\section*{Barrier lowering and punch-through of a deep-acceptor blocking layer}

\subsection*{Model and conventions}

A blocking layer in a vertical gallium oxide transistor fills $0<x<t$ between two highly doped n contacts, the source at $x\le 0$ and the drain at $x\ge t$. Premises:
\begin{itemize}
\item The net acceptor density $N$ is uniform and fully ionised at every bias considered. The charge density is $-qN$, with $q>0$.
\item Mobile charge in the layer is neglected.
\item Each contact is an equipotential. Both contacts have the same doping, and the band edge is continuous at both interfaces.
\item The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, and the problem is one-dimensional.
\end{itemize}

The source is at potential $0$ and the drain at $V\ge 0$. With $\psi$ the electrostatic potential, the conduction band edge relative to its value in the source is
\begin{equation}
E(x)=-q\psi(x),\qquad \psi(0)=0,\quad \psi(t)=V .
\label{eq:conv}
\end{equation}
The barrier $q\phi_B$ is the maximum of $E(x)$ over $0\le x\le t$. Punch-through is the lowest $V$ at which $\phi_B=0$.

Setting: $t=50\,\mathrm{nm}$, $N=10^{18}\,\mathrm{cm^{-3}}$, $T=300\,\mathrm{K}$, and an assumed relative permittivity $\varepsilon_r=10$. The numbers below are those of this model layer.

\subsection*{Wrong attempt (the result of this section is false)}

At $V=0$, Poisson's equation $\psi''=qN/\varepsilon$ with both ends at zero gives
\begin{equation}
E(x)=\frac{q^2N}{2\varepsilon}\,x(t-x).
\label{eq:eq}
\end{equation}
The maximum lies at $x=t/2$ and has the height $q\phi_0$, with
\begin{equation}
\phi_0=\frac{qNt^2}{8\varepsilon}.
\label{eq:phi0}
\end{equation}
The bias adds the linear potential $Vx/t$, which equals $V/2$ at the middle of the layer. ``Hence the barrier falls by $qV/2$'':
\begin{equation}
\phi_B^{\text{wrong}}=\phi_0-\frac{V}{2}.
\label{eq:wrong}
\end{equation}
Setting this to zero gives
\begin{equation}
V_{pt}^{\text{wrong}}=2\phi_0=\frac{qNt^2}{4\varepsilon}.
\label{eq:wrongV}
\end{equation}
In the setting, $\phi_0=0.565$ V, and the attempt announces punch-through at 1.13 V.

\subsection*{Symptom}

Take the bias $V=2\phi_0$, at which the attempt finds no barrier. Add the bias term to \eqref{eq:eq} and evaluate the band edge a quarter of the way into the layer:
\begin{equation}
E(t/4)=4q\phi_0\cdot\frac14\cdot\frac34-\frac{q(2\phi_0)}{4}
=\frac{q\phi_0}{4}>0 .
\label{eq:symptom}
\end{equation}
An electron from the source band edge must still climb at least $q\phi_0/4$, which is 0.141 eV in the setting. A barrier of zero contradicts this.

\subsection*{Faulty line}

The fault is \eqref{eq:wrong}. The superposition before it is correct, and $\phi_0-V/2$ is the correct value of $E/q$ at $x=t/2$. But the slope there is
\begin{equation}
E'(t/2)=-\frac{qV}{t},
\label{eq:slope}
\end{equation}
which is negative for $V>0$. The middle is then no longer the maximum: the band edge is higher on the source side. The attempt follows a fixed point, while the barrier belongs to a maximum that moves toward the source.

\subsection*{Mended derivation}

\textbf{Step 1: potential.} Integrate $\psi''=qN/\varepsilon$ twice and impose both boundary values of \eqref{eq:conv}:
\begin{equation}
\psi(x)=\frac{qN}{2\varepsilon}\,x(x-t)+\frac{Vx}{t}.
\label{eq:psi}
\end{equation}

\textbf{Step 2: position of the maximum.} The condition $E'(x_m)=0$ reads
\begin{equation}
\frac{qN}{2\varepsilon}(t-2x_m)=\frac{V}{t}.
\end{equation}
Solve for $x_m$ and use $\varepsilon/(qNt)=t/(8\phi_0)$ from \eqref{eq:phi0}:
\begin{equation}
x_m=\frac t2-\frac{\varepsilon V}{qNt}
=\frac t2\left(1-\frac{V}{4\phi_0}\right).
\label{eq:xm}
\end{equation}

\textbf{Step 3: height.} Completing the square in \eqref{eq:psi} gives
\begin{equation}
E(x)=\frac{q^2N}{2\varepsilon}\left[x_m^2-(x-x_m)^2\right].
\label{eq:square}
\end{equation}
For $0\le V\le 4\phi_0$ the point $x_m$ lies in $0\le x_m\le t/2$, so it is the maximum over the layer. Its height is $q^2Nx_m^2/(2\varepsilon)$, and with \eqref{eq:xm}
\begin{equation}
\boxed{\;q\phi_B=q\phi_0\left(1-\frac{V}{4\phi_0}\right)^2,\qquad 0\le V\le 4\phi_0\;}
\label{eq:right}
\end{equation}

\textbf{Step 4: punch-through.} The barrier vanishes when $x_m$ reaches the source:
\begin{equation}
\boxed{\;V_{pt}=4\phi_0=\frac{qNt^2}{2\varepsilon}\;}
\label{eq:Vpt}
\end{equation}
For $V>4\phi_0$, \eqref{eq:xm} gives $x_m<0$. Then $E$ falls throughout the layer, its maximum is $E(0)=0$, and no barrier remains.

\textbf{Link to the attempt.} Differentiating \eqref{eq:right} gives
\begin{equation}
\frac{d\phi_B}{dV}=-\frac12\left(1-\frac{V}{4\phi_0}\right)=-\frac{x_m}{t}.
\label{eq:rate}
\end{equation}
The barrier responds to the fraction of the bias that drops between the source and the maximum. This fraction is $1/2$ at $V=0$ and falls to zero at punch-through. The attempt is therefore the tangent to \eqref{eq:right} at zero bias.

\subsection*{Size of the error}

Expand the square in \eqref{eq:right} and subtract \eqref{eq:wrong}:
\begin{equation}
\phi_B-\phi_B^{\text{wrong}}=\frac{V^2}{16\phi_0}.
\label{eq:error}
\end{equation}
The attempt underestimates the barrier at every bias $0<V<4\phi_0$, by an amount quadratic in $V$.

If the emitted current is proportional to $\exp(-q\phi_B/k_BT)$ with the same prefactor in both calculations, the attempt overestimates it by the factor
\begin{equation}
G=\exp\!\left(\frac{qV^2}{16\phi_0k_BT}\right).
\label{eq:G}
\end{equation}

Two biases below both punch-through values give, in the setting:

\begin{center}
\begin{tabular}{lcc}
\hline
Drain bias (V) & 0.5 & 1.0 \\
\hline
$x_m$ (nm) & 19.5 & 13.9 \\
$\phi_B^{\text{wrong}}$ (V) & 0.315 & 0.0655 \\
$\phi_B$ (V) & 0.343 & 0.176 \\
$\phi_B-\phi_B^{\text{wrong}}$ (V) & 0.0276 & 0.111 \\
$G$ & 2.91 & 71.9 \\
\hline
\end{tabular}
\end{center}

Punch-through lies at $V_{pt}=2.26$ V, not at 1.13 V. The attempt gives half the correct voltage.

The correct barrier \eqref{eq:right} is compared with the attempt \eqref{eq:wrong} in the plot of $\phi_B$ against drain bias, for $t=50\,\mathrm{nm}$, $N=10^{18}\,\mathrm{cm^{-3}}$ and $\varepsilon_r=10$; each curve is set to zero beyond its own punch-through. Both start with the same slope, but the attempt continues straight to zero at $2\phi_0$, where the correct barrier is still 0.141 V. The correct curve flattens and reaches zero only at $4\phi_0$.

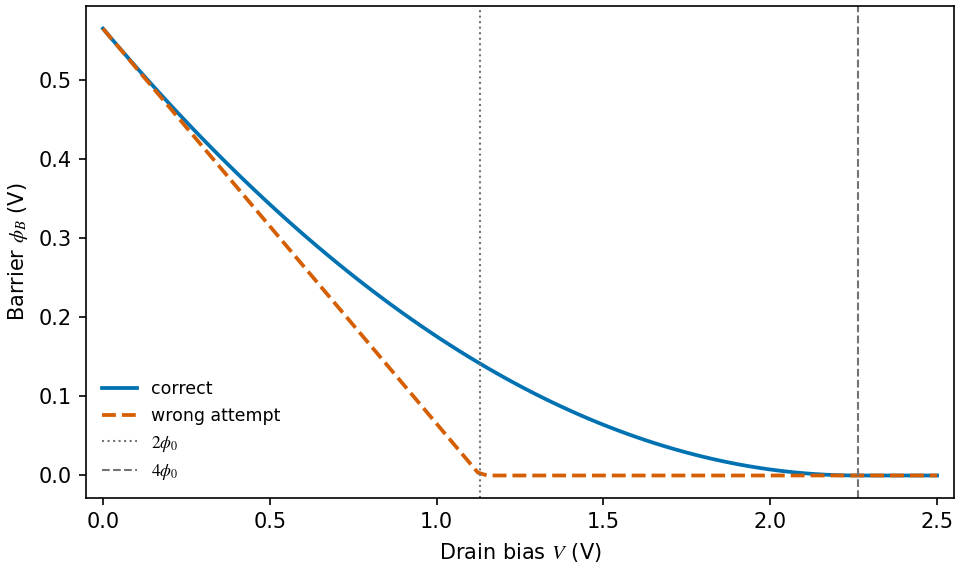

The same slip distorts a design. For a required punch-through voltage at fixed $N$, \eqref{eq:Vpt} and \eqref{eq:wrongV} give
\begin{equation}
t=\sqrt{\frac{2\varepsilon V_{pt}}{qN}},\qquad
t^{\text{wrong}}=\sqrt{\frac{4\varepsilon V_{pt}}{qN}}=\sqrt2\,t .
\label{eq:design}
\end{equation}
To reach 2.26 V, the attempt would demand 70.7 nm where 50 nm suffice. At fixed thickness it would demand twice the acceptor density.